# Bound states of the symmetric cusp exponential well

**Problem.** A particle of mass $m$ moves on a line in the potential

$$V(x)=-V_0\,e^{-|x|/a},\qquad V_0>0,\quad a>0 .$$

Find the conditions for the even and odd levels, the number of bound states, and the ground-state energy at weak coupling. Apply the results to a model of a screened phosphorus delta layer in germanium.

## 1. Premises and conventions

The motion is nonrelativistic, the mass is constant, and spin is not counted. The stationary Schrödinger equation is

$$-\frac{\hbar^2}{2m}\frac{d^2\psi}{dx^2}-V_0e^{-|x|/a}\psi=E\psi . \tag{1}$$

Energies are measured from $V(\pm\infty)=0$. A bound state is a nonzero square-integrable solution. Since $V$ is bounded, integrating (1) across $x=0$ shows that $\psi$ and $d\psi/dx$ are continuous at the cusp.

Define an energy unit $E_a$, a coupling strength $\beta>0$ and an energy parameter $\nu$ by

$$E_a=\frac{\hbar^2}{8ma^2},\qquad \beta^2=\frac{V_0}{E_a}=\frac{8mV_0a^2}{\hbar^2},\qquad E=-E_a\nu^2 . \tag{2}$$

For $E<0$ take $\nu>0$. A prime denotes the derivative with respect to the argument of a Bessel function, and $j_{n,k}$ is the $k$-th positive zero of $J_n$.

## 2. Reduction to Bessel's equation

On the half-line $x>0$, multiplying (1) by $-1/E_a$ gives

$$4a^2\frac{d^2\psi}{dx^2}+\left(\beta^2e^{-x/a}-\nu^2\right)\psi=0 .$$

Substitute $z=\beta e^{-x/2a}$, which maps $x=0$ to $z=\beta$ and $x\to\infty$ to $z\to0$. The chain rule gives $2a\,d/dx=-z\,d/dz$, and $\beta^2e^{-x/a}=z^2$. Hence

$$z^2\frac{d^2\psi}{dz^2}+z\frac{d\psi}{dz}+(z^2-\nu^2)\psi=0 , \tag{3}$$

which is Bessel's equation of order $\nu$. The norm on the half-line becomes

$$\int_0^\infty|\psi|^2dx=2a\int_0^\beta|\psi|^2\,\frac{dz}{z}. \tag{4}$$

The behaviour at $z\to0$ decides whether this integral converges. There are three cases.

- For $E>0$ the order is imaginary, $\nu=i\mu$. The solutions behave as combinations of $z^{\pm i\mu}$, which oscillate without decay, so (4) diverges.
- For $E=0$ the solutions are combinations of $J_0\to1$ and $Y_0\sim\ln z$, and (4) diverges again.
- For $E<0$ the solutions are combinations of $J_\nu\sim z^{\nu}$ and $Y_\nu\sim z^{-\nu}$. The integral converges for $J_\nu$ and diverges if $Y_\nu$ is present.

A bound state therefore has $E<0$ and is proportional to $J_\nu(z)$ for $x>0$. Its tail falls as $e^{-\kappa x}$ with $\kappa=\nu/2a$.

## 3. Matching at the cusp

Because $V(-x)=V(x)$, the same argument holds for $x<0$. Thus

$$\psi(x)=C_\pm J_\nu\!\left(\beta e^{-|x|/2a}\right)\quad\text{for }\pm x>0,$$

with one-sided slopes $\mp C_\pm\,(\beta/2a)\,J'_\nu(\beta)$ at the origin. Continuity of the function and of its slope requires

$$(C_+-C_-)\,J_\nu(\beta)=0,\qquad (C_++C_-)\,J'_\nu(\beta)=0 .$$

The values $J_\nu(\beta)$ and $J'_\nu(\beta)$ cannot both vanish: $\beta$ is a regular point of (3), so the uniqueness theorem would make $J_\nu$ identically zero. If neither vanishes, then $C_+=C_-=0$. Two possibilities remain:

$$\boxed{\;\text{even }(C_-=C_+):\ J'_\nu(\beta)=0,\qquad \text{odd }(C_-=-C_+):\ J_\nu(\beta)=0\;} \tag{5}$$

These are equations for the order $\nu$ at fixed argument $\beta$. Each positive root gives one nondegenerate level, $E=-\hbar^2\nu^2/8ma^2$. With the definition

$$I_\nu(z)=\int_0^z J_\nu^2(t)\,\frac{dt}{t},$$

equation (4) fixes the normalisation as $|C_\pm|^2=1/[4aI_\nu(\beta)]$.

## 4. Number of bound states

To count the roots of (5), follow the positive zeros of $J_\nu$ and $J'_\nu$ as functions of $\nu$ and count how many pass through $\beta$. Write $f(z)=J_\nu(z)$ with $\nu>0$, and put (3) in the form

$$(zf')'=\left(\frac{\nu^2}{z}-z\right)f . \tag{6}$$

**Step 1: the zeros exceed $\nu$.** Near $z=0$ both $f$ and $zf'$ are positive. While $f>0$ and $z<\nu$, the right side of (6) is positive, so $zf'$ increases and $f$ keeps increasing. Neither $f$ nor $f'$ can then vanish in $0<z\le\nu$. Every root of (5) thus has $\nu<\beta$, which by (2) means

$$-V_0<E<0 . \tag{7}$$

**Step 2: the zeros increase with $\nu$.** Let $g=\partial J_\nu/\partial\nu$. Differentiating (6) with respect to $\nu$ gives

$$(zg')'=\left(\frac{\nu^2}{z}-z\right)g+\frac{2\nu}{z}f .$$

Multiply this by $f$ and subtract $g$ times (6), which leaves $[z(fg'-gf')]'=2\nu f^2/z$. The bracket vanishes as $z^{2\nu}$ at the origin, so integration yields

$$z\,(fg'-gf')=2\nu I_\nu(z)>0 . \tag{8}$$

A zero $p$ of $f$ is simple, since $f'(p)\ne0$. By the implicit function theorem it moves smoothly, with $dp/d\nu=-g/f'$. At a zero $q$ of $f'$, equation (6) gives $f''=-(1-\nu^2/q^2)f$, which is nonzero by Step 1. This zero also moves smoothly, with $dq/d\nu=-g'/f''$. Eliminating $g(p)$ and $g'(q)$ by (8) gives

$$\frac{dp}{d\nu}=\frac{2\nu I_\nu(p)}{p\,J'_\nu(p)^2}>0,\qquad \frac{dq}{d\nu}=\frac{2\nu q\,I_\nu(q)}{(q^2-\nu^2)\,J_\nu(q)^2}>0 . \tag{9}$$

**Step 3: the starting points.** As $\nu$ decreases to zero, each zero decreases and stays positive, so it has a limit. To find the limits, put $u=z^2/4$ and remove the leading power from the Bessel series:

$$G(\nu,u)=\Gamma(\nu+1)\left(\frac z2\right)^{-\nu}J_\nu(z)=\sum_{k=0}^\infty\frac{(-u)^k}{k!\,(\nu+1)_k},$$

$$F(\nu,u)=\Gamma(\nu+1)\left(\frac z2\right)^{-\nu}zJ'_\nu(z)=\sum_{k=0}^\infty\frac{(\nu+2k)(-u)^k}{k!\,(\nu+1)_k}. \tag{10}$$

Here $(\nu+1)_k=(\nu+1)\cdots(\nu+k)$ and $(\nu+1)_0=1$. Both functions are analytic for $\nu>-1$ and all $u$. At $\nu=0$, using $J_0'=-J_1$,

$$G(0,u)=J_0(z),\qquad F(0,u)=-zJ_1(z)=-2u+u^2-\dots$$

Their zeros with $u\ge0$ are simple in $u$, so one branch of zeros starts from each of them. Since $G(0,0)=1$, the branches $p(\nu)$ start at the points $j_{0,k}$, and none starts at the origin. The branches $q(\nu)$ start at the points $j_{1,k}$ and at the origin. For the last of these, $F=\nu-2u+\dots$ gives $u=\nu/2+O(\nu^2)$, which is positive for small $\nu>0$. It is therefore a branch of real positive zeros.

**Step 4: the count.** A branch that starts below $\beta$ rises strictly by (9) and stays above $\nu$ by Step 1. It therefore crosses the value $\beta$ once, at some $\nu$ between $0$ and $\beta$. A branch that starts at or above $\beta$ has no crossing with $\nu>0$. Let $n_0(\beta)$ and $n_1(\beta)$ be the numbers of zeros of $J_0$ and $J_1$ in the open interval $0<z<\beta$. There are then $1+n_1$ even levels and $n_0$ odd levels:

$$\boxed{\;N=1+n_0(\beta)+n_1(\beta)\;} \tag{11}$$

The term $1$ comes from the branch that starts at the origin, so the well binds an even state for every $\beta>0$.

Rolle's theorem, applied to $J_0'=-J_1$ and $(zJ_1)'=zJ_0$, gives the interlacing

$$0<j_{0,1}<j_{1,1}<j_{0,2}<j_{1,2}<\dots$$

As $\beta$ grows, new levels therefore enter at $E=0$ with alternating parity, beginning with an odd one. At a threshold value of $\beta$ itself the new solution has $\nu=0$ and is not normalisable.

## 5. Weak coupling

For $\beta<j_{0,1}$ there is a single level, and it is even. Its condition is $F(\nu,u)=0$ with $u=\beta^2/4$. Written out from (10), this reads

$$\nu-u\,\frac{\nu+2}{\nu+1}+\frac{u^2}{2}\,\frac{\nu+4}{(\nu+1)(\nu+2)}+O(u^3)=0 .$$

Since $F(0,0)=0$ and $\partial F/\partial\nu=1$ there, the root is analytic in $u$ near zero. Insert $\nu=c_1u+c_2u^2+O(u^3)$ and use $(\nu+2)/(\nu+1)=2-\nu+O(\nu^2)$:

$$(c_1-2)\,u+(c_2+c_1+1)\,u^2+O(u^3)=0 .$$

Hence $c_1=2$ and $c_2=-3$, so that

$$\nu=\frac{\beta^2}{2}-\frac{3\beta^4}{16}+O(\beta^6).$$

Squaring gives $\nu^2=\tfrac14\beta^4\left[1-\tfrac34\beta^2+O(\beta^4)\right]$. With (2), the energy for $\beta\ll1$ is

$$\boxed{\;E=-\frac{2mV_0^2a^2}{\hbar^2}\left[1-\frac34\beta^2+O(\beta^4)\right]\;} \tag{12}$$

The leading term equals $-mA^2/2\hbar^2$, where $A=\int_{-\infty}^{\infty}|V|\,dx=2V_0a$. To this order the depth and the range enter through the area of the well, and the decay length $1/\kappa=4a/\beta^2$ is much larger than $a$.

## 6. Illustration: a screened P delta layer in Ge

**Model.** The phosphorus donors are taken as a fully ionised, uniform sheet of areal density $n_s$ at $x=0$, in a medium of relative permittivity $\varepsilon_r$. The screening is assumed linear and local: an electrostatic potential $\phi$ induces the charge density $-\varepsilon_r\varepsilon_0\phi/a^2$, where $a$ is the screening length. With $e>0$ the elementary charge, Poisson's equation in SI units is

$$\frac{d^2\phi}{dx^2}-\frac{\phi}{a^2}=-\frac{en_s}{\varepsilon_r\varepsilon_0}\,\delta(x).$$

The decaying solution is $\phi=\phi_0e^{-|x|/a}$. Its slope jumps by $-2\phi_0/a$ at the sheet, and this jump must equal $-en_s/\varepsilon_r\varepsilon_0$. The potential energy $-e\phi$ of an electron is then the cusp well, with

$$V_0=\frac{e^2n_sa}{2\varepsilon_r\varepsilon_0},\qquad \beta^2=\frac{4me^2n_sa^3}{\varepsilon_r\varepsilon_0\hbar^2}. \tag{13}$$

The electron is assigned to one parabolic valley with mass $m$ for motion normal to the layer. The levels of (1) are then subband edges, measured from the conduction-band edge far from the sheet.

**Data.** The static dielectric constant of Ge is $\varepsilon_r$ = 16.2 (compiled value, Ioffe Institute). The assumed parameters are $n_s$ = 2 × 10¹² cm$^{-2}$, $a$ = 5 nm and $m$ = 0.12 $m_e$, with $m_e$ the free-electron mass. The results below belong to this model.

**Scales.** Equations (2) and (13) give $V_0$ = 55.8 meV, $E_a$ = 3.17 meV and $\beta$ = 4.194.

**Count.** The first thresholds are $j_{0,1}$ = 2.405, $j_{1,1}$ = 3.832 and $j_{0,2}$ = 5.520. Since $j_{1,1}<\beta<j_{0,2}$, we have $n_0=n_1=1$. Equation (11) gives $N=3$, with two even levels and one odd level.

**Levels.** Solving (5) for $\nu$ gives:

| Level | Parity | Condition | $\nu$ | $E$ (meV) |
|---|---|---|---|---|
| 0 | even | $J'_\nu(\beta)=0$ | 2.99 | −28.5 |
| 1 | odd | $J_\nu(\beta)=0$ | 1.27 | −5.13 |
| 2 | even | $J'_\nu(\beta)=0$ | 0.230 | −0.168 |

All three energies satisfy (7). The premise $\beta\ll1$ of (12) is not met here: its leading term would give −246 meV, below the bottom of the well.

How deep in the well do the levels lie as the coupling grows? The plot shows $E/V_0=-\nu^2/\beta^2$ from the roots of (5), which depends on $\beta$ alone, with a level drawn at zero where it is not yet bound. The ground state is bound for every $\beta$, while levels 1 and 2 enter at $j_{0,1}$ = 2.405 and $j_{1,1}$ = 3.832; the model layer, at $\beta$ = 4.194, lies just past the second threshold, so its highest level is only weakly bound.

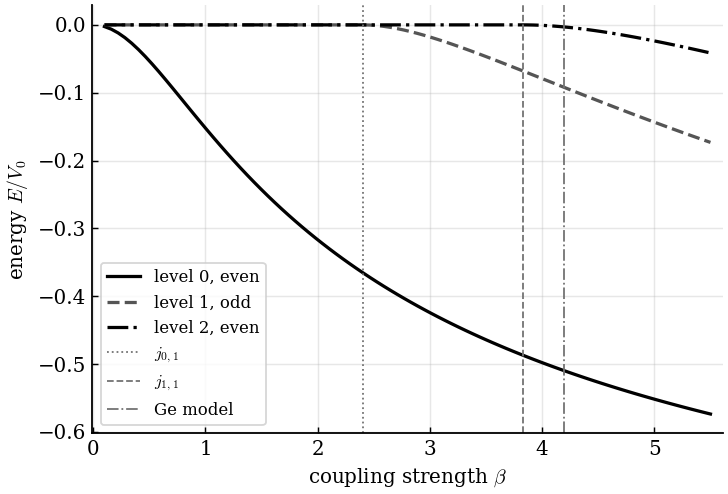

By (13), $\beta^2$ is proportional to $n_s$ at fixed $a$ and $m$, so a threshold $j$ is reached at the density $n_s(j/\beta)^2$. The model layer therefore holds three subbands for sheet densities between 1.67 × 10¹² cm$^{-2}$ and 3.46 × 10¹² cm$^{-2}$.